# Quadratic law for the band-gap reduction by partial CuPt order

I want the gap of a partly ordered $\mathrm{Ga}_x\mathrm{In}_{1-x}\mathrm{As}$ layer on InP, expressed through the gap of the disordered alloy and the gap reduction at full order. The plan is to write the gap as a function of site occupations, average it over a partly ordered crystal, and read off the dependence on the order parameter $S$.

## Premises and conventions

**Sites.** Ga and In share the cation sublattice, which is face-centred cubic with $N$ sites and periodic boundaries. I set $\sigma_i=+1$ for Ga on site $i$ and $\sigma_i=-1$ for In. The As sublattice is full and carries no variable.

**Order.** In CuPt order, the cation planes perpendicular to one $\langle 111\rangle$ direction alternate between Ga-rich (A) and In-rich (B). I label them by $\eta_i=+1$ on A and $\eta_i=-1$ on B, with equally many sites of each kind. The Ga fractions are

$$x_A=x+\tfrac{S}{2},\qquad x_B=x-\tfrac{S}{2},$$

so $S=x_A-x_B$. Both fractions must lie between 0 and 1, hence

$$0\le S\le 2\min(x,1-x).$$

Full order, $S=1$, therefore requires $x=\tfrac12$.

**Statistics.** At given $x$ and $S$, different sites are occupied independently. There is long-range order but no additional short-range correlation.

**Property.** Let $P$ be a configurational property, later the gap. I assume that it contains single-site and pair terms only:

$$P[\sigma]=J_0+\frac{J_1}{N}\sum_i\sigma_i+\frac{1}{2N}\sum_i\sum_{\mathbf R\neq 0}V(\mathbf R)\,\sigma_i\sigma_{i+\mathbf R}.$$

Here $i+\mathbf R$ denotes the site displaced from $i$ by the lattice vector $\mathbf R$, and $V(\mathbf R)=V(-\mathbf R)$ has finite range. The factor $\tfrac12$ corrects for counting each pair twice. The coefficients $J_0$, $J_1$ and $V$ depend on neither $x$ nor $S$, and all values of $P$ compared below refer to one temperature. I write $P(x,S)$ for the average of $P[\sigma]$ over the occupations.

## Step 1: averages on one and two sites

The probability of Ga on site $i$ is $x+S\eta_i/2$. The mean of $\sigma_i$ is twice this probability minus one:

$$\langle\sigma_i\rangle=m+S\eta_i,\qquad m=2x-1.$$

For two different sites, independence lets the average factorise:

$$\langle\sigma_i\sigma_j\rangle=(m+S\eta_i)(m+S\eta_j)=m^2+mS(\eta_i+\eta_j)+S^2\eta_i\eta_j .$$

The restriction to different sites matters, because $\sigma_i^2=1$ whatever the order. The pair sum respects it by leaving out $\mathbf R=0$.

## Step 2: the terms linear in $S$ cancel

I now average over all sites $i$ at fixed $\mathbf R$. There are as many A sites as B sites, so

$$\frac1N\sum_i\eta_i=0,\qquad \frac1N\sum_i\eta_{i+\mathbf R}=0 .$$

The second sum is the first one with its terms relabelled. The single-site term of $P$ thus reduces to $J_1m$, and the pair average loses its linear part.

For the quadratic part I need $\eta_i\eta_{i+\mathbf R}$. With cubic lattice constant $a$, the primitive vectors are

$$\mathbf a_1=\tfrac a2(0,1,1),\quad \mathbf a_2=\tfrac a2(1,0,1),\quad \mathbf a_3=\tfrac a2(1,1,0).$$

Each of them leads from one (111) plane to the next. A displacement $\mathbf R=n_1\mathbf a_1+n_2\mathbf a_2+n_3\mathbf a_3$ therefore crosses $n_1+n_2+n_3$ planes, counted with sign, and

$$\eta_i\eta_{i+\mathbf R}=(-1)^{n_1+n_2+n_3}\equiv\theta(\mathbf R).$$

This product does not depend on $i$. The site-averaged pair correlation is

$$\frac1N\sum_i\langle\sigma_i\sigma_{i+\mathbf R}\rangle=m^2+S^2\theta(\mathbf R).$$

## Step 3: summing over pairs

I define two sums over the same pair coefficients:

$$K_0=\frac12\sum_{\mathbf R\ne0}V(\mathbf R),\qquad K_L=\frac12\sum_{\mathbf R\ne0}V(\mathbf R)\,\theta(\mathbf R).$$

Then the averaged property is

$$P(x,S)=J_0+J_1m+K_0m^2+K_LS^2 .$$

The first three terms are $P(x,0)$. To identify $K_L$, I set $x=\tfrac12$, which makes $m=0$:

$$P(\tfrac12,0)=J_0,\qquad P(\tfrac12,1)=J_0+K_L .$$

Subtracting gives $K_L=P(\tfrac12,1)-P(\tfrac12,0)$, and therefore

$$\boxed{P(x,S)=P(x,0)+S^2\left[P(\tfrac12,1)-P(\tfrac12,0)\right]}$$

The bracket belongs to $x=\tfrac12$ even when the layer has another composition. This transfer is allowed because the pair coefficients do not depend on $x$.

## Step 4: the gap

I take $P=E_g$ and define the fully ordered reduction as

$$\Delta E_g=E_g(\tfrac12,0)-E_g(\tfrac12,1)=-K_L .$$

At fixed composition this gives

$$\boxed{E_g(x,S)=E_g(x,0)-S^2\,\Delta E_g}$$

The gap falls with order if $\Delta E_g>0$, that is, if $K_L<0$.

## What the pair sums contain

Composition and order weight the same coefficients differently. Substituting $m^2=1-4x(1-x)$ into $P(x,0)$ gives

$$E_g(x,0)=(1-x)E_g(0,0)+xE_g(1,0)-4K_0\,x(1-x).$$

The bowing parameter of the disordered alloy is thus $4K_0$, whereas the order reduction is $-K_L$.

The first two neighbour shells show the difference. I assume that all pairs within a shell share one coefficient, $V_1$ or $V_2$.

- **First shell:** of the 12 neighbours, six lie in the same plane and six in adjacent planes. Their signs $\theta$ sum to zero. The shell contributes $6V_1$ to $K_0$ and nothing to $K_L$.
- **Second shell:** the six neighbours at $(\pm a,0,0)$ and its permutations all lie in adjacent planes. Their signs sum to $-6$. The shell contributes $3V_2$ to $K_0$ and $-3V_2$ to $K_L$.

Hence a measured bowing parameter alone does not determine $\Delta E_g$ in this model: changing $V_1$ changes the bowing and leaves the order reduction as it was.

## Does weak order make the pair premise unnecessary?

Since my layer is weakly ordered, I check whether small $S$ could replace the pair premise. Let $P$ now also contain products over three and four different sites, with coefficients that are again invariant under lattice translations.

A translation by $\mathbf a_1$ exchanges A and B planes, which is the same as replacing $S$ by $-S$. It leaves $P$ unchanged. Every site average is a polynomial in $S$, so $P(x,S)$ contains even powers alone. The absence of a linear term thus survives without the pair premise.

The coefficient is a different matter. At $x=\tfrac12$ the average of a four-site product is

$$\langle\sigma_i\sigma_j\sigma_k\sigma_l\rangle=S^4\,\eta_i\eta_j\eta_k\eta_l .$$

Three-site products give $S^3$ and cancel by the parity just shown. Pairs give $S^2$ and four-site products give $S^4$. If $f$ denotes the four-site share of the full reduction, then

$$E_g(\tfrac12,0)-E_g(\tfrac12,S)=\Delta E_g\left[(1-f)S^2+fS^4\right].$$

Dividing by the pair result $S^2\Delta E_g$ leaves the ratio

$$1-f(1-S^2)\;\longrightarrow\;1-f\qquad(S\to0).$$

So weak order secures the quadratic form, but it does not secure the coefficient. Equating that coefficient with the fully ordered reduction requires $f=0$ in this extended model, and the pair premise supplies exactly that.

## Numerical illustration: weakly ordered GaInAs on InP

I take a layer with Ga fraction $x=$ 0.47 and order parameter $S=$ 0.2 at 300 K. For the model I assume a disordered gap $E_g(x,0)$ of 0.75 eV and a fully ordered reduction $\Delta E_g$ of 0.3 eV.

The largest order parameter possible at this composition is 0.940, so the chosen $S$ is allowed. The alternating planes have Ga fractions

$$x_A=x+\tfrac S2,\qquad x_B=x-\tfrac S2,$$

which are 0.570 and 0.370. The gap reduction is

$$S^2\Delta E_g,$$

or 12 meV, and the gap of the ordered layer is 0.738 eV.

As a check through the plane compositions, I place the whole order reduction in the second shell, so that $V_2=\Delta E_g/3$. Each second-neighbour pair joins an A plane to a B plane. There are three such pairs per site, and the gap change is

$$3V_2\left[(2x_A-1)(2x_B-1)-(2x-1)^2\right].$$

This evaluates to −12 meV, the same reduction with its negative sign.

The compiled gap of InP at 300 K is 1.35 eV (Wing 2021). In the model, the gap difference between substrate and layer rises from 0.600 eV without order to 0.612 eV with it.

Finally, I test the sensitivity to the pair premise at $x=\tfrac12$ with the same $S$ and $\Delta E_g$. An assumed four-site share $f=$ 0.2 changes the reduction from 12 meV to 9.70 meV. With the pair premise in force, the result for the layer remains a gap reduction of 12 meV.

How does a four-site share change the gap reduction between no order and full order? The plot shows the reduction at $x=\tfrac12$ against $S$, with $\Delta E_g$ fixed at 0.3 eV, for pairs alone and for the shares $f=$ 0.2 and $f=\tfrac12$. The curves coincide at $S=0$ and $S=1$, while in between a larger four-site share gives a smaller reduction.

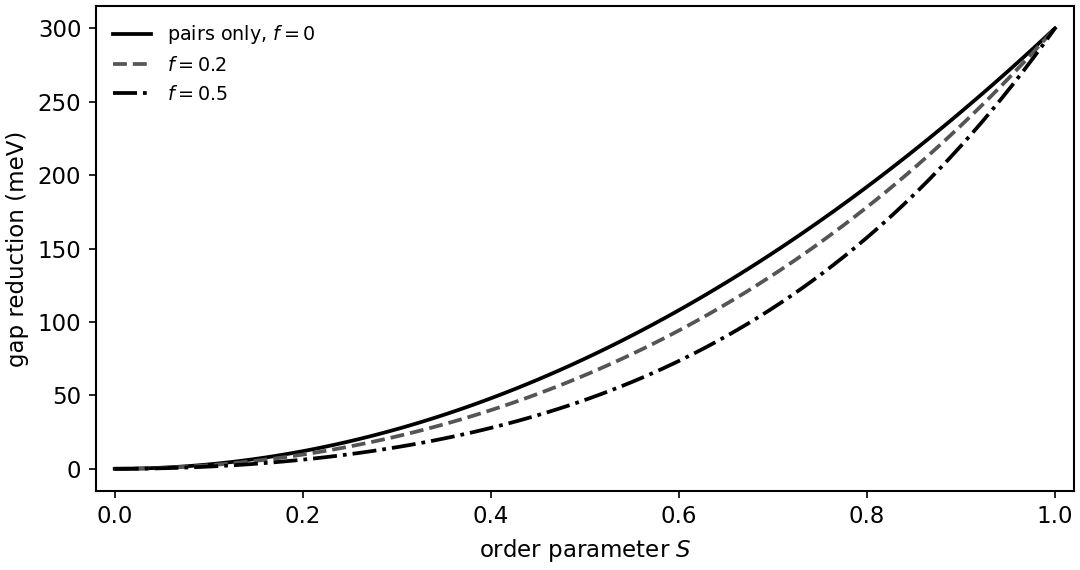

